\section*{Question}

A model crystalline semiconductor is implanted with ions of its own element just above room temperature. In a thin slice at fixed depth, $f$ is the amorphous fraction, so $0\le f\le 1$. The ion flux $J$ is the number of ions per area and time. The fraction obeys
\begin{equation}
\frac{df}{dt}=J\,(s_a+s_s f)(1-f)-\frac{f}{t_r}.
\label{eq:rate}
\end{equation}
Here $s_a\ge 0$ is the cross section for direct amorphisation by one impact, $s_s>0$ is the cross section for amorphisation stimulated by existing damage, and $t_r>0$ is the recovery time. All coefficients are constant during the implant.

\begin{enumerate}
\item[(a)] Use a balance of rates to find the stable amorphous fraction for vanishing direct impact, the threshold flux, and the leading-order fraction at threshold for small $s_a/s_s$.
\item[(b)] Derive the same results independently by integrating the equation in time.
\item[(c)] State what each route assumes.
\item[(d)] Evaluate the threshold, the steady fractions, the fluence to half the steady fraction, and the threshold temperature for the model data in the last section.
\end{enumerate}

\section*{Scaled equation}

Measure time in units of the recovery time and define
\begin{equation}
\theta=\frac{t}{t_r},\qquad g=J s_s t_r,\qquad \eta=\frac{s_a}{s_s}.
\end{equation}
Multiplication of \eqref{eq:rate} by $t_r$ gives
\begin{equation}
\frac{df}{d\theta}=F(f)=g(\eta+f)(1-f)-f .
\label{eq:scaled}
\end{equation}
At the ends of the interval, $F(0)=g\eta\ge 0$ and $F(1)=-1$. A fraction that starts between 0 and 1 therefore stays there.

The number $g$ has a direct meaning. In almost wholly crystalline material, an existing amorphous fraction $f$ creates new amorphous fraction at the rate $J s_s f$ and recovers at the rate $f/t_r$. The ratio of these two rates is $g$. Growth by stimulation thus outruns recovery when $g>1$.

\section*{(a) First derivation: balance of rates}

\subsection*{No direct impact}

Set $\eta=0$. The rate factorises:
\begin{equation}
F(f)=f\,[\,g(1-f)-1\,].
\label{eq:fact}
\end{equation}
One steady state is the crystal, $f=0$. The bracket vanishes at
\begin{equation}
f_0=1-\frac{1}{g}.
\label{eq:fzero}
\end{equation}
This value is positive if and only if $g>1$.

For $g>1$, write \eqref{eq:fact} as $F=g f(f_0-f)$. The rate is positive for $0<f<f_0$ and negative for $f>f_0$. Every start with $f>0$ therefore moves towards $f_0$, which is stable. The crystal is unstable, because any small amorphous fraction grows away from it.

For $g\le 1$, write instead
\begin{equation}
F(f)=-f\,[(1-g)+g f].
\end{equation}
This is negative for every $f>0$. The fraction falls steadily, and its limit must be a zero of $F$, which leaves $f=0$. No positive steady fraction exists, even at $g=1$. The threshold condition and the threshold flux are
\begin{equation}
J_c s_s t_r=1,\qquad J_c=\frac{1}{s_s t_r}.
\label{eq:jc}
\end{equation}

\subsection*{Finite direct impact}

Now let $\eta>0$. For $0\le f<1$, factor out the positive quantity $(\eta+f)(1-f)$:
\begin{equation}
F(f)=(\eta+f)(1-f)\,[\,g-G(f)\,],\qquad
G(f)=\frac{f}{(\eta+f)(1-f)} .
\end{equation}
$G(f)$ is the value of $g$ that holds the fraction steady at $f$. Its logarithmic derivative is
\begin{equation}
\frac{d\ln G}{df}=\frac1f-\frac{1}{\eta+f}+\frac{1}{1-f}
=\frac{\eta}{f(\eta+f)}+\frac{1}{1-f}>0 .
\label{eq:mono}
\end{equation}
Thus $G$ rises strictly from 0 at $f=0$ to infinity as $f\to1$. For each $g>0$ there is one steady fraction $f_*$, with $G(f_*)=g$.

The sign of $F$ is positive below $f_*$ and negative above it, so $f_*$ is stable and attracts every start between 0 and 1. Since the slope of $G$ is positive, the inverse function $f_*(g)$ is smooth and increasing. Finite direct impact has replaced the corner at $g=1$ by a smooth rise.

\subsection*{Limit of vanishing direct impact}

It remains to show that the smooth curve tends to the result for $\eta=0$. For $g>1$, divide $F(f_*)=0$ by $g$ and use \eqref{eq:fzero}:
\begin{equation}
f_*(f_*-f_0)=\eta(1-f_*).
\end{equation}
The right side is positive, so $f_*>f_0$. The ratio $(1-f)/f$ decreases with $f$, which gives
\begin{equation}
0<f_*-f_0=\eta\,\frac{1-f_*}{f_*}<\eta\,\frac{1-f_0}{f_0}=\frac{\eta}{g-1}.
\label{eq:bound}
\end{equation}
At fixed $g>1$ the difference vanishes with $\eta$. For $g<1$ the balance reads
\begin{equation}
f_*[(1-g)+g f_*]=g\eta(1-f_*)<g\eta,
\qquad\text{so}\qquad 0<f_*<\frac{g\eta}{1-g}.
\end{equation}
This bound also vanishes with $\eta$.

\subsection*{Fraction at threshold}

Both bounds diverge at $g=1$, so that point needs its own balance. Setting $g=1$ in $F(f_*)=0$ cancels the terms linear in $f_*$ that do not contain $\eta$, and leaves
\begin{equation}
f_*^2=\eta(1-f_*).
\label{eq:thresholdbalance}
\end{equation}
Hence $f_*<\sqrt\eta$. Division by $\eta$ and a square root give $f_*/\sqrt\eta=\sqrt{1-f_*}$. Since $\sqrt{1-f_*}>1-f_*>1-\sqrt\eta$,
\begin{equation}
1-\sqrt\eta<\frac{f_*}{\sqrt\eta}<1 .
\end{equation}
As $\eta\to0$, both ends tend to 1. The leading-order result is
\begin{equation}
f_*(J=J_c)\simeq\sqrt{\frac{s_a}{s_s}} .
\label{eq:root}
\end{equation}

\section*{(b) Second derivation: integration in time}

\subsection*{A linear equation}

This route starts again from \eqref{eq:scaled} and uses no steady-state condition. Expand the rate as
\begin{equation}
\frac{df}{d\theta}=g\eta+\beta f-g f^2,\qquad \beta=g(1-\eta)-1 .
\label{eq:riccati}
\end{equation}
Let $f_i$ be the initial fraction and define
\begin{equation}
u(\theta)=\exp\!\left[g\int_0^\theta f(\theta')\,d\theta'\right].
\end{equation}
Then $u>0$, $u(0)=1$ and $u'(0)=g f_i$, where a prime on $u$ means $d/d\theta$. Two differentiations give
\begin{equation}
\frac{u'}{u}=g f,\qquad \frac{u''}{u}=g\frac{df}{d\theta}+g^2f^2 .
\end{equation}
Insertion of \eqref{eq:riccati} cancels the quadratic terms:
\begin{equation}
u''-\beta u'-g^2\eta\,u=0 .
\end{equation}
The trial function $e^{\lambda\theta}$ yields $\lambda^2-\beta\lambda-g^2\eta=0$, with roots
\begin{equation}
\lambda_\pm=\frac{\beta\pm D}{2},\qquad D=\sqrt{\beta^2+4g^2\eta}.
\label{eq:lambda}
\end{equation}

\subsection*{Solution and stability}

First take $D>0$. This covers all cases except $\eta=0$ with $g=1$. The initial conditions give
\begin{equation}
u=A e^{\lambda_+\theta}+(1-A)e^{\lambda_-\theta},\qquad
A=\frac{g f_i-\lambda_-}{D}.
\end{equation}
Define $f_*=\lambda_+/g$. Since $f=u'/(gu)$, subtraction of $f_*$ removes the growing exponential from the numerator:
\begin{equation}
f(\theta)-f_*=\frac{(f_i-f_*)\,e^{-D\theta}}{A+(1-A)e^{-D\theta}} .
\label{eq:solution}
\end{equation}
The product of the roots is $-g^2\eta\le0$, so $\lambda_-\le0$ and $A\ge0$. If $A>0$, the denominator is a weighted mean of $A$ and 1 and stays positive. The deviation then keeps its sign and decays to zero. For $f_i$ near $f_*$, $A$ is near 1, so a small initial deviation stays small. The fraction $f_*$ is therefore stable.

The case $A=0$ requires both $f_i=0$ and $\lambda_-=0$, which means $\eta=0$ and $g>1$. It is the perfect crystal without direct impact: no seed exists and $f$ remains 0. Any seed $f_i>0$ makes $A$ positive and leads to $f_*$.

\subsection*{Threshold from the long-time state}

Equation \eqref{eq:lambda} gives the long-time fraction explicitly:
\begin{equation}
f_*=\frac{b+\sqrt{b^2+4\eta}}{2},\qquad
b=\frac{\beta}{g}=1-\eta-\frac1g .
\label{eq:explicit}
\end{equation}
At fixed $g$, the limit $\eta\to0$ is
\begin{equation}
f_*\to\frac{(g-1)+|g-1|}{2g}
=\begin{cases}
1-1/g, & g>1,\\
0, & g\le1.
\end{cases}
\end{equation}
This reproduces the stable fraction and the threshold \eqref{eq:jc}.

For the excluded case $\eta=0$, $g=1$, the linear equation is $u''=0$. Then $u=1+f_i\theta$ and
\begin{equation}
f(\theta)=\frac{f_i}{1+f_i\theta}\to0 .
\end{equation}
The decay at threshold is algebraic, and no amorphous fraction survives.

For $\eta>0$ and $g=1$, $b=-\eta$. Equation \eqref{eq:explicit} becomes
\begin{equation}
f_*=\sqrt\eta\,\sqrt{1+\frac{\eta}{4}}-\frac{\eta}{2}
=\sqrt\eta-\frac{\eta}{2}+O(\eta^{3/2}).
\label{eq:expansion}
\end{equation}
The leading term is $\sqrt{s_a/s_s}$, in agreement with \eqref{eq:root}.

\subsection*{Shape of the rounded transition}

The explicit solution also gives the width of the rounding. Put $g=1+x\sqrt\eta$ and keep $x$ fixed while $\eta\to0$. Then $b=x\sqrt\eta+O(\eta)$ and
\begin{equation}
\frac{f_*}{\sqrt\eta}\to\frac{x+\sqrt{x^2+4}}{2}.
\label{eq:scaling}
\end{equation}
The relative flux interval $|J/J_c-1|$ over which the corner is rounded therefore scales as $\sqrt{s_a/s_s}$. At $x=0$ the right side equals 1, as it must.

\section*{(c) What each route assumes}

\textbf{Common premises.} Both routes take one local fraction $f$, with no transport between depths. The flux, cross sections and recovery time are constant and do not depend on $f$. The steady state is reached before $s_a$ is sent to zero. This order matters for an initially perfect crystal: with $s_a=0$ from the outset, it has no seed and stays crystalline at every flux.

\textbf{Balance of rates.} The first route uses the fact that $df/dt$ depends on $f$ alone. The sign of the rate then fixes the direction of motion and hence the stability. For $s_a>0$ it also uses the monotonic rise of $G$, proved in \eqref{eq:mono}. It does not solve for the time course. The threshold fraction follows from the bounds on \eqref{eq:thresholdbalance} for small $\eta$.

\textbf{Integration in time.} The second route uses the quadratic form of the rate and the constancy of its coefficients. These turn the equation into a linear one with exponential solutions. Stability follows from the decay of the deviation in \eqref{eq:solution}. The threshold fraction follows from a small-$\eta$ expansion. This route also supplies the relaxation time $t_r/D$.

\section*{(d) Numerical answers}

The layer is held at 320 K under a flux of 0.025 $\mathrm{nm^{-2}\,s^{-1}}$. The assumed model parameters are $s_s=$ 5 $\mathrm{nm^2}$, $s_a=$ 0.005 $\mathrm{nm^2}$ and $t_r=$ 20 s at this temperature. All results below belong to this model.

\textbf{Threshold.} From \eqref{eq:jc}, $J_c=$ 0.0100 $\mathrm{nm^{-2}\,s^{-1}}$. The applied flux gives $g=$ 2.50 and lies above threshold. The ratio of cross sections is $\eta=$ 0.00100.

\textbf{Steady fractions.} The second column of the table is the limit of vanishing direct impact. The third is \eqref{eq:explicit} with the assumed $\eta$.

\begin{center}
\begin{tabular}{ccc}
\hline
$J/J_c$ & $f_*$ for $\eta\to0$ & $f_*$ with direct impact\\
\hline
0.5 & 0 & 0.0010\\
0.9 & 0 & 0.0083\\
1.0 & 0 & 0.0311\\
1.1 & 0.0909 & 0.0999\\
2.5 & 0.6000 & 0.6007\\
\hline
\end{tabular}
\end{center}

At threshold the leading-order formula gives $\sqrt\eta=$ 0.0316. The tabulated value lies below it, as \eqref{eq:thresholdbalance} requires. The relaxation time there is $t_r/\sqrt{\eta^2+4\eta}=$ 316 s, which is longer than $t_r$.

The rounding of the corner at $J=J_c$ by direct impact appears when the steady fraction \eqref{eq:explicit} is plotted against $J/J_c$ for the model ratio $\eta=$ 0.00100, for a ratio ten times as large, and in the limit $\eta\to0$. Both curves with direct impact rise smoothly through the threshold and approach the limiting curve on either side. The larger ratio gives the higher fraction at threshold and spreads the rounding over a wider range of flux.

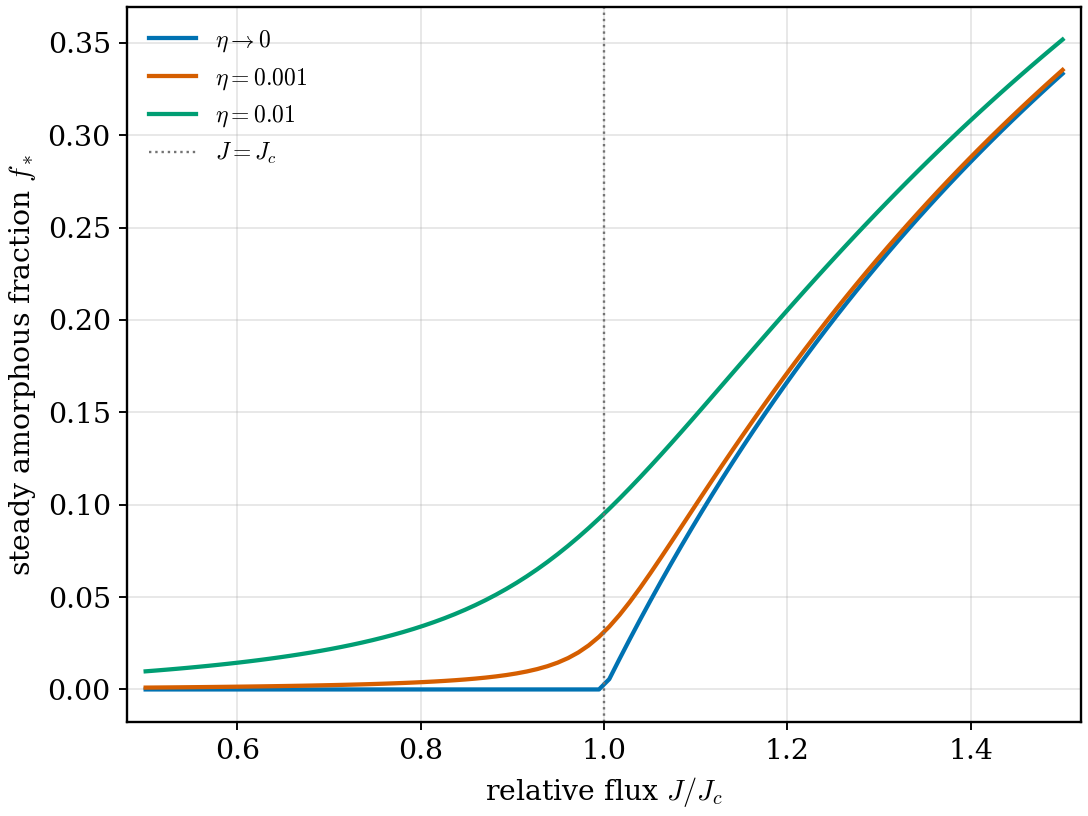

\textbf{Fluence to half the steady fraction.} Start from a perfect crystal, $f_i=0$, so that $A=-\lambda_-/D$. Setting $f=f_*/2$ in \eqref{eq:solution} gives $e^{D\theta}=1+1/A$. With $D=\lambda_+-\lambda_-$,
\begin{equation}
\theta_{1/2}=\frac{1}{D}\ln\!\left(2+\frac{\lambda_+}{|\lambda_-|}\right),
\qquad \Phi_{1/2}=J t_r\theta_{1/2}.
\end{equation}
At the applied flux the time is 78.3 s and the fluence is 1.96 $\mathrm{nm^{-2}}$.

\textbf{Threshold temperature.} Let the recovery time follow an Arrhenius law with an assumed activation energy $E_r=$ 0.8 eV, and let both cross sections be independent of temperature. With $T_0$ the stated layer temperature,
\begin{equation}
g(T)=g(T_0)\exp\!\left[\frac{E_r}{k_B}\left(\frac1T-\frac1{T_0}\right)\right].
\end{equation}
Setting $g(T_c)=1$ gives
\begin{equation}
\frac1{T_c}=\frac1{T_0}-\frac{k_B}{E_r}\ln g(T_0).
\end{equation}
The result is $T_c=$ 330.4 K. At the same flux, the limit of vanishing direct impact has a stable amorphous fraction below $T_c$ and none at or above it.